\section*{Bloch point: topological charge and exchange energy}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The magnetization direction is a unit vector field $\mathbf m(\mathbf r)$, $|\mathbf m|=1$. It is smooth in the region considered except at one point, the Bloch point, which is taken as the origin.
\item Exchange is isotropic with uniform stiffness $A>0$:
\begin{equation}
E=A\int(\nabla\mathbf m)^2\,dV,\qquad (\nabla\mathbf m)^2=\sum_{i,a}(\partial_i m_a)^2 .
\label{eq:E}
\end{equation}
$E$ denotes this exchange energy alone.
\item The hedgehog is
\begin{equation}
\mathbf m=s\,\mathrm{Rot}(\gamma)\,\hat{\mathbf r},\qquad s=\pm1,
\label{eq:hedgehog}
\end{equation}
with $\hat{\mathbf r}=\mathbf r/r$ and $\mathrm{Rot}(\gamma)$ the rotation by a constant angle $\gamma$ about the $z$ axis.
\item Repeated indices are summed. Frames are right-handed. $\rho,\varphi,z$ are cylindrical coordinates.
\end{itemize}

\subsection*{2. Gradient of the hedgehog}

From $\partial_i r=\hat r_i$,
\begin{equation}
\partial_i\hat r_a=\frac{\delta_{ia}-\hat r_i\hat r_a}{r}.
\label{eq:grad}
\end{equation}
Square and sum over both indices, using $\delta_{ia}\delta_{ia}=3$ and $\hat r_i\hat r_i=1$:
\begin{equation}
(\nabla\hat{\mathbf r})^2=\frac{3-2+1}{r^2}=\frac{2}{r^2}.
\end{equation}
The matrix $O=s\,\mathrm{Rot}(\gamma)$ is constant and orthogonal, so
\begin{equation}
\partial_i m_a\,\partial_i m_a=O_{ab}O_{ac}\,\partial_i\hat r_b\,\partial_i\hat r_c=\partial_i\hat r_b\,\partial_i\hat r_b .
\end{equation}
Hence, for every $\gamma$ and both signs $s$,
\begin{equation}
(\nabla\mathbf m)^2=\frac{2}{r^2}.
\label{eq:density}
\end{equation}

\subsection*{3. Exchange energy in a ball}

Integrate \eqref{eq:density} over the shell $r_0<r<R$:
\begin{equation}
E(r_0,R)=A\int_{r_0}^{R}\frac{2}{r^2}\,4\pi r^2\,dr=8\pi A\,(R-r_0).
\label{eq:shell}
\end{equation}
The density diverges at the centre, but the factor $r^2$ in the volume element cancels the divergence. The limit $r_0\to0$ exists:
\begin{equation}
\boxed{E(R)=8\pi A R}
\label{eq:energy}
\end{equation}
Shells of equal thickness store equal energy. Since $\gamma$ has dropped out, the exchange energy \eqref{eq:E} does not select it.

\subsection*{4. Topological charge}

Define the vector field
\begin{equation}
b_i=\tfrac12\,\epsilon_{ijk}\,\mathbf m\cdot(\partial_j\mathbf m\times\partial_k\mathbf m).
\label{eq:b}
\end{equation}
In any right-handed orthonormal frame $\mathbf e_1,\mathbf e_2,\mathbf e_3$ this means $\mathbf b\cdot\mathbf e_3=\mathbf m\cdot(\partial_1\mathbf m\times\partial_2\mathbf m)$. The charge inside a closed surface with outward normal is
\begin{equation}
Q=\frac{1}{4\pi}\oint\mathbf b\cdot d\mathbf S .
\label{eq:Q}
\end{equation}

\textbf{Hedgehog.} Take first $\mathbf m=\hat{\mathbf r}$. By \eqref{eq:grad}, $\partial_j\hat{\mathbf r}=(\mathbf e_j-\hat r_j\hat{\mathbf r})/r$. In the triple product, each term with an extra factor $\hat{\mathbf r}$ vanishes, leaving
\begin{equation}
\hat{\mathbf r}\cdot(\partial_j\hat{\mathbf r}\times\partial_k\hat{\mathbf r})=\frac{\hat{\mathbf r}\cdot(\mathbf e_j\times\mathbf e_k)}{r^2}=\frac{\epsilon_{jka}\hat r_a}{r^2}.
\end{equation}
With $\epsilon_{ijk}\epsilon_{jka}=2\delta_{ia}$ this gives $\mathbf b=\hat{\mathbf r}/r^2$. Multiplying $\mathbf m$ by a constant orthogonal matrix $O$ multiplies the triple product by $\det O=s^3=s$. Therefore
\begin{equation}
\mathbf b=s\,\frac{\hat{\mathbf r}}{r^2},\qquad \boxed{Q=s=\pm1}
\label{eq:charge}
\end{equation}

\textbf{No sources elsewhere.} Take the divergence of \eqref{eq:b} where $\mathbf m$ is smooth. Terms with second derivatives are symmetric in two indices of $\epsilon_{ijk}$ and cancel. What remains is
\begin{equation}
\nabla\cdot\mathbf b=\tfrac12\epsilon_{ijk}\,\partial_i\mathbf m\cdot(\partial_j\mathbf m\times\partial_k\mathbf m)=3\,\partial_x\mathbf m\cdot(\partial_y\mathbf m\times\partial_z\mathbf m)=0 .
\label{eq:div}
\end{equation}
The last step holds because $|\mathbf m|=1$ makes all three derivatives perpendicular to $\mathbf m$, hence coplanar. By Gauss's theorem, $Q$ is the same for every closed surface that encloses the Bloch point and can be deformed into a small sphere around it without crossing a singularity.

\subsection*{5. Charge as a jump of skyrmion number}

Take a cylinder of radius $L$ about the $z$ axis, between planes $z_-<0<z_+$, with the Bloch point as its single singularity. On a disc at height $z\neq0$ define
\begin{equation}
N(z)=\frac{1}{4\pi}\int_{\rho<L}\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,dx\,dy .
\label{eq:N}
\end{equation}

\textbf{Lateral premise.} On the side wall $\mathbf m=\mathbf c(z)$, independent of $\varphi$. A uniform background satisfies this, and so does a conical one whose wave vector lies along $z$.

The rim of each disc then carries a single value of $\mathbf m$. Identifying the rim with one point turns the disc into a sphere, and $N(z)$ is the degree of a map from sphere to sphere, an integer.

Now add the outward fluxes:
\begin{itemize}
\item top, normal $+\hat{\mathbf z}$: $4\pi N(z_+)$;
\item bottom, normal $-\hat{\mathbf z}$: $-4\pi N(z_-)$;
\item side, with $\hat{\boldsymbol\varphi}\times\hat{\mathbf z}=\hat{\boldsymbol\rho}$: the integrand is $\mathbf m\cdot(\rho^{-1}\partial_\varphi\mathbf m\times\partial_z\mathbf m)=0$.
\end{itemize}
The sum is $4\pi Q$, so
\begin{equation}
\boxed{N(z_+)-N(z_-)=Q}
\label{eq:jump}
\end{equation}
If $\mathbf m$ were smooth throughout the cylinder, \eqref{eq:div} would give $N(z_+)=N(z_-)$. Under the lateral premise, a change of skyrmion number between two planes thus requires a singularity between them.

\textbf{Sign of a skyrmion.} Let $\mathbf m$ have polar angle $\Theta(\rho)$ and azimuth $\varphi+\chi$ in a plane, with $\chi$ constant. The density in \eqref{eq:N} is $\Theta'\sin\Theta/\rho$, and
\begin{equation}
N=\tfrac12\int_0^L\Theta'\sin\Theta\,d\rho=\tfrac12\left[\cos\Theta(0)-\cos\Theta(L)\right].
\label{eq:profile}
\end{equation}
A core pointing down in a background pointing up has $N=-1$. For tubes of this kind, \eqref{eq:jump} gives:

\begin{center}
\begin{tabular}{lccc}
texture & $N(z_+)$ & $N(z_-)$ & $Q$\\ \hline
tube above, none below & $-1$ & $0$ & $-1$\\
tube below, none above & $0$ & $-1$ & $+1$\\
two above merge into one below & $-2$ & $-1$ & $-1$\\
two below merge into one above & $-1$ & $-2$ & $+1$
\end{tabular}
\end{center}

\subsection*{6. An explicit tube end}

Choose a length $\lambda>0$ and set
\begin{equation}
\mathbf m=\frac{\mathbf v}{|\mathbf v|},\qquad \mathbf v=(\lambda x,\ \lambda y,\ \rho^2-\lambda z).
\label{eq:v}
\end{equation}
The first two components vanish together on the axis, and there the third vanishes at $z=0$. The origin is therefore the single singularity. Derivatives of $1/|\mathbf v|$ drop out of the triple product, so
\begin{equation}
b_z=\frac{\mathbf v\cdot(\partial_x\mathbf v\times\partial_y\mathbf v)}{|\mathbf v|^3}
=-\frac{\lambda^2(\rho^2+\lambda z)}{\left[\lambda^2\rho^2+(\rho^2-\lambda z)^2\right]^{3/2}} .
\end{equation}
On the axis $\cos\Theta=-\mathrm{sgn}\,z$. For $\rho\to\infty$ at fixed $z$, $\cos\Theta\to1$. Equation \eqref{eq:profile} with $L\to\infty$ yields
\begin{equation}
N(z)=-\tfrac12\,(1+\mathrm{sgn}\,z),
\end{equation}
that is, $-1$ above the origin and $0$ below. The jump is $-1$.

The jump of $N(z)$ comes from the reversal of $\mathbf m$ on the axis, seen here in the profiles $m_z=\cos\Theta$ of \eqref{eq:v} against $\rho/\lambda$ at the fixed heights $z=\pm\lambda/2$ and $z=\pm\lambda/10$. Above the Bloch point $m_z$ rises from $-1$ on the axis towards $+1$ far out. Below it $m_z$ starts at $+1$, dips and returns towards $+1$, with the deeper dip at the height closer to the Bloch point.

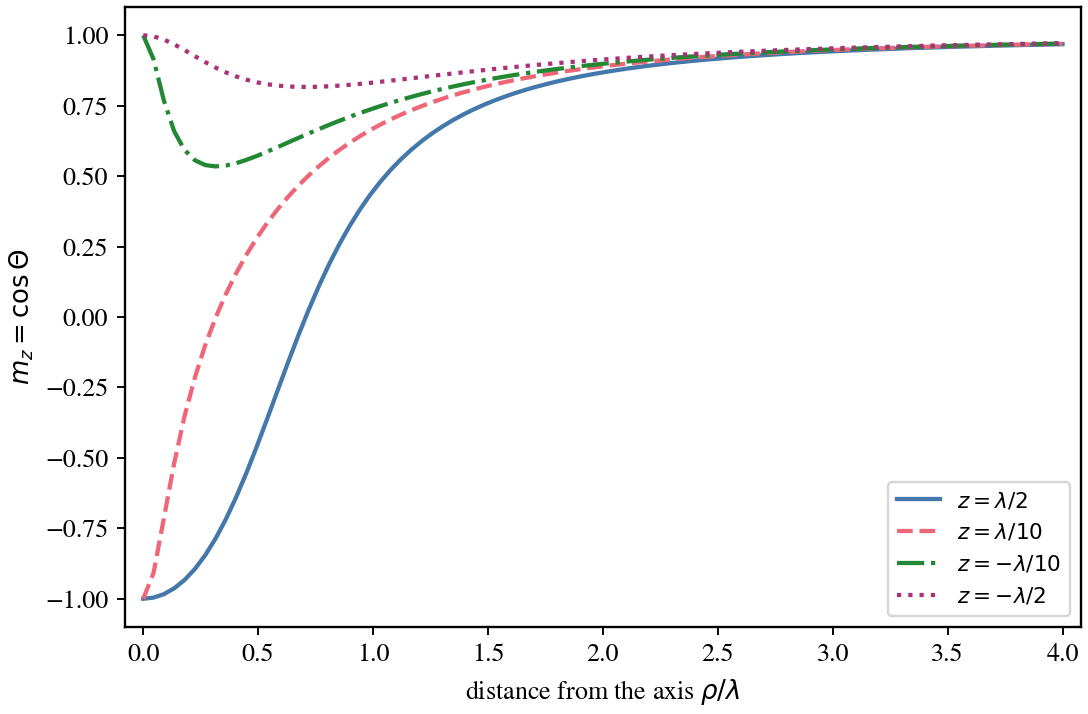

The charge agrees with the local form. For $r\to0$ the term $\rho^2$ is of higher order, and
\begin{equation}
\mathbf m\to\frac{(x,y,-z)}{r}=-\mathrm{Rot}(\pi)\,\hat{\mathbf r},
\end{equation}
a hedgehog with $s=-1$, $\gamma=\pi$.

\subsection*{7. Lower bound for any shape}

Let the ball $r<R$ contain one singularity, at its centre, with $|Q|=1$. The texture is otherwise arbitrary. On a sphere of radius $r<R$ choose tangent unit vectors with $\mathbf e_1\times\mathbf e_2=\hat{\mathbf r}$. Dropping the radial derivative,
\begin{equation}
(\nabla\mathbf m)^2\ge|\partial_1\mathbf m|^2+|\partial_2\mathbf m|^2\ge2|\partial_1\mathbf m||\partial_2\mathbf m|\ge2\,|\mathbf b\cdot\hat{\mathbf r}| .
\end{equation}
The second step is $(|\partial_1\mathbf m|-|\partial_2\mathbf m|)^2\ge0$. The third bounds a triple product by the product of the lengths. Integrate over the sphere:
\begin{equation}
\oint(\nabla\mathbf m)^2\,dS\ge2\left|\oint\mathbf b\cdot d\mathbf S\right|=8\pi .
\end{equation}
Integration over $r$ from $0$ to $R$ gives
\begin{equation}
E\ge8\pi A R .
\label{eq:bound}
\end{equation}
By \eqref{eq:energy} the hedgehog attains this bound.

\subsection*{8. Illustration: chiral bobber at an FeGe surface}

\textbf{Geometry.} The surface is the plane $z=d$ with outward normal $+\hat{\mathbf z}$, and the crystal fills $z<d$. A skyrmion tube with its core down starts at the surface and ends at a Bloch point at depth $d$. The background obeys the lateral premise. Then $N=-1$ at the surface and $N=0$ below the Bloch point, so $Q=-1$.

\textbf{Inputs.} The lattice constant of FeGe is $a=$ 4.6995 \AA{} at 295 K (compiled value, Wilhelm 2007). The model assumes a stiffness $A=$ 50 meV/nm, a depth $d=$ 30 nm, and the hedgehog form \eqref{eq:hedgehog} with $s=-1$ out to an assumed radius $R=$ 10 nm. Since $R<d$, the ball lies inside the crystal.

\textbf{Energy of the hedgehog region.} From \eqref{eq:energy},
\begin{equation}
E(R)=8\pi A R=12.6\ \text{eV}.
\end{equation}

\textbf{Share of the innermost ball.} The ball of radius $a$ contributes
\begin{equation}
E(a)=8\pi A a=0.591\ \text{eV},\qquad \frac{E(a)}{E(R)}=\frac aR=4.70\,\% .
\end{equation}
Cutting the continuum integral off at $r_0=a$ in \eqref{eq:shell} leaves 12.0 eV.

\textbf{Bound for the whole bobber.} Let the Bloch point be the single singularity in the ball of radius $d$ that touches the surface. Whatever the texture between $R$ and $d$, \eqref{eq:bound} requires an exchange energy in this ball of at least
\begin{equation}
8\pi A d=37.7\ \text{eV}.
\end{equation}
These energies belong to the model with the assumed $A$, $R$ and $d$. The ratio $a/R$ does not depend on $A$.